Dear colleague,

The peroxide that oxidises a tungsten film has to arrive with the slurry, so a given removal rate sets a floor under the slurry flow. In which direction, and how far, does that floor move when one condition is changed? And how does the removal rate respond when the flow or the pressure is changed?

**The floor**

Let a film of density $\rho_f$ and molar mass $M$ cover a wafer of area $A$ and lose thickness at the area-averaged rate $RR$. Slurry enters at the volume flow $Q$, carries hydrogen peroxide at the molar concentration $c_{ox}$, and passes over the pad once. I take polishing to be steady, so that neither the amount of peroxide on the pad nor the amount of surface oxide changes with time. I also take peroxide to be the sole oxidant, none of it to be generated on the pad, and all removed tungsten to leave as W(VI).

A tungsten atom then gives up six electrons, and a peroxide molecule accepts two:

$$\mathrm{W+3\,H_2O_2\rightarrow WO_3+3\,H_2O}.$$

The number of moles of oxidant per mole removed is therefore $\nu=3$. Dissolving the oxide as tungstate changes no oxidation state and leaves $\nu$ unchanged.

The wafer loses $\rho_f A\,RR/M$ moles of tungsten per unit time. Peroxide that enters is spent on this tungsten, leaves unused at the molar rate $L_{out}$, or is lost in side reactions at the molar rate $L_{side}$:

$$Q\,c_{ox}=\nu\,\frac{\rho_f A\,RR}{M}+L_{out}+L_{side}.$$

Neither loss can be negative, so

$$Q\ \ge\ Q_{min}=\frac{\nu\,\rho_f A\,RR}{M\,c_{ox}}.\tag{1}$$

Equality holds if and only if both losses vanish, that is, at complete use of the oxidant on the film. The fraction so used is the utilisation $\eta=Q_{min}/Q$.

As the reference case, take a wafer of diameter 300 mm, $RR$ = 5 nm/s, $c_{ox}$ = 300 mol/m³ and $Q$ = 2 cm³/s. The atomic mass of 183.84 amu gives $M$ = 183.84 g/mol. The film has an assumed density of 19 g/cm³, so the flows and rates below are those of a model film. It loses 3.65 × 10⁻⁵ mol/s of tungsten, the reference floor is $Q_0$ = 0.365 cm³/s, and $\eta$ = 18.3 %.

**Seven changes, by reasoning**

Each change starts from the reference case. The removal rate is held fixed in all but the first.

1. **Faster removal.** Raise $RR$ to 7.5 nm/s. Half as much tungsten again must be oxidised each second, while each volume of slurry brings the same peroxide. The floor rises by the factor $3/2$.

2. **A smaller wafer.** Reduce the diameter to 200 mm. The demand follows the area, hence the square of the diameter, and the floor falls to $4/9$ of its value.

3. **A weaker slurry.** Halve $c_{ox}$. The demand is unchanged and each volume supplies half as much, so the floor doubles.

4. **A patterned surface.** Let tungsten occupy the fraction $\phi$ = 0.25 of the wafer and recede at the same local rate, the rest being a dielectric that consumes no peroxide. The area in (1) becomes $\phi A$, and the floor falls by the factor $\phi$.

5. **Metallic debris.** Let an assumed fraction $f$ = 0.2 of the removed tungsten reach the drain as unoxidised metal. This part uses no peroxide, so the mean $\nu$ is $3(1-f)$ and the floor falls by the factor $1-f$.

6. **Peroxide bound in the product.** Let each W(VI) carry away an assumed number $p$ = 2 of peroxo groups, each replacing an oxide ion. The reaction becomes $\mathrm{W}+(3+p)\,\mathrm{H_2O_2}\rightarrow \mathrm{WO}_{3-p}(\mathrm{O_2})_p+(3+p)\,\mathrm{H_2O}$. Now $\nu=3+p$, and the floor rises by the factor $5/3$ although the oxidation state of the tungsten is the same.

7. **Decay in the feed line.** Let the slurry enter a line at the concentration $c_{ox}$ and cross it in plug flow. The line has an assumed volume $V_L$ = 100 cm³, and the peroxide decays in it by first-order kinetics with an assumed rate constant $k$ = 0.001 s⁻¹. The loss must be made up, so the floor rises. Beyond the entrance the concentration is below $c_{ox}$, so the line destroys less than $kV_Lc_{ox}$ moles per unit time. The floor therefore rises by less than $kV_L$ = 0.100 cm³/s.

**The same changes, by calculation**

The first six floors follow by putting the changed values into (1). The seventh needs a further step, because the transit time $V_L/Q$ depends on the flow. The concentration reaching the pad is $c_{ox}e^{-kV_L/Q}$, and (1) becomes

$$Q\,e^{-kV_L/Q}\ \ge\ Q_0.$$

The left side increases monotonically from zero without bound, so equality is met at a single flow $Q_L$. With $x=kV_L/Q_L$ the equality reads $xe^x=kV_L/Q_0$, and hence

$$Q_L=\frac{kV_L}{\mathcal W(kV_L/Q_0)},$$

where $\mathcal W$ is the Lambert function, the inverse of $xe^x$ for positive $x$.

| Change | Factor from reasoning | Calculated floor (cm³/s) | Effect (%) |
|---|---|---|---|
| 1. Faster removal | $3/2$ | 0.548 | +50.0 |
| 2. Smaller wafer | $4/9$ | 0.162 | −55.6 |
| 3. Weaker slurry | $2$ | 0.731 | +100.0 |
| 4. Pattern | $\phi$ | 0.0913 | −75.0 |
| 5. Metallic debris | $1-f$ | 0.292 | −20.0 |
| 6. Bound peroxide | $5/3$ | 0.609 | +66.7 |
| 7. Decay in the line | between 1 and 1.27 | 0.455 | +24.6 |

All seven floors lie below the reference flow, so the mass balance permits each of these changes without more slurry.

**Changing the flow or the pressure, with the rate left free**

Return to the reference case and add a model removal law. Let the slurry on the pad be well mixed at the peroxide concentration $c$, let it drain at the flow $Q$, and let there be no side reactions. Assume a Preston law of first order in the oxidant, $RR=\kappa Pvc$, with pressure $P$, sliding speed $v$ and a constant $\kappa$ chosen to reproduce the reference rate. Since $L_{out}=Qc$, the balance gives $c=(1-\eta)\,c_{ox}$.

Reason first. At unchanged consumption, halving the flow would double the depletion $\eta$ and lower $c$ by the fraction $\eta/(1-\eta)$, or 22.3 %. The rate falls with $c$, which relieves the depletion, so the loss of rate is smaller than this. Doubling the flow would, at unchanged consumption, raise $c$ by 11.2 %; consumption then rises, so the gain in rate is smaller than that. Doubling the pressure raises consumption and lowers $c$, so the rate rises but less than doubles.

For the calculation, define the rate at the feed concentration and the ceiling obtained by solving (1) for the rate:

$$RR_\infty=\kappa Pv\,c_{ox},\qquad RR_Q=\frac{Q\,M\,c_{ox}}{\nu\,\rho_f A}.$$

Then $\eta=RR/RR_Q$ and $RR=RR_\infty(1-\eta)$, which combine to

$$\frac1{RR}=\frac1{RR_\infty}+\frac1{RR_Q}.\tag{2}$$

The two terms on the right make up the fractions $1-\eta$ and $\eta$ of the sum. Multiplying the flow by $a$ and the pressure by $b$ therefore gives a new rate $RR'$ with

$$\frac{RR'}{RR}=\left(\frac{1-\eta}{b}+\frac{\eta}{a}\right)^{-1},$$

where $\eta$ keeps its reference value. Halving the flow lowers the rate by 15.4 %, doubling the flow raises it by 10.0 %, and doubling the pressure raises it by 69.1 %. Each result has the predicted sign and lies within the predicted bound.

For small changes, differentiating (2) gives

$$\frac{\partial\ln RR}{\partial\ln Q}=\eta,\qquad \frac{\partial\ln RR}{\partial\ln P}=1-\eta.$$

In this model, the logarithmic slope of your rate against flow is thus the ratio of the floor to the flow you are using. As the pressure grows without bound at the reference flow, $c$ tends to zero, the rate tends to $RR_Q$ = 27.4 nm/s, and (1) approaches equality.

Equation (2) joins two limits, as the plot of rate against flow shows for the reference pressure and for twice that pressure, with the wafer, the sliding speed and $c_{ox}$ held fixed. At low flow both curves approach the ceiling $RR_Q$ from below, so more pressure gains little; at high flow each levels off towards its own $RR_\infty$, which is 6.12 nm/s at the reference pressure and twice that at the doubled one. The reference flow of 2 cm³/s lies on the flatter part of the reference curve, where the logarithmic slope is $\eta$ = 0.183.

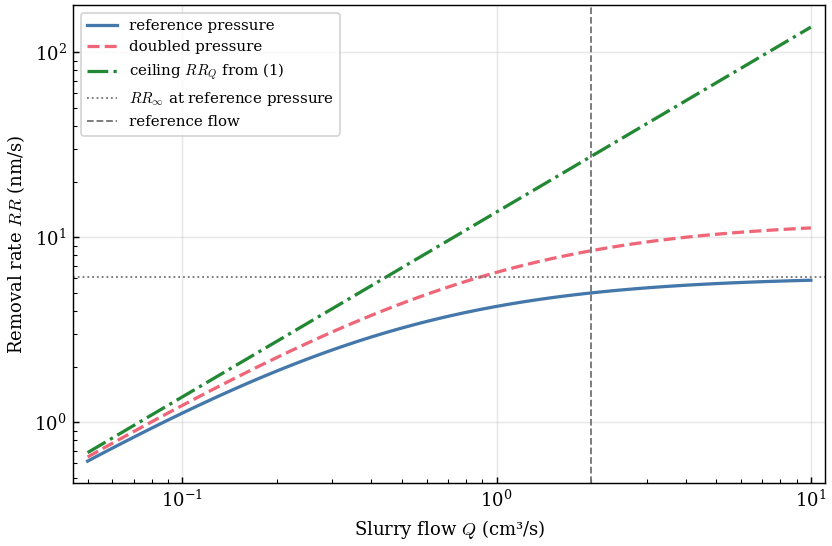

Yours,
a theorist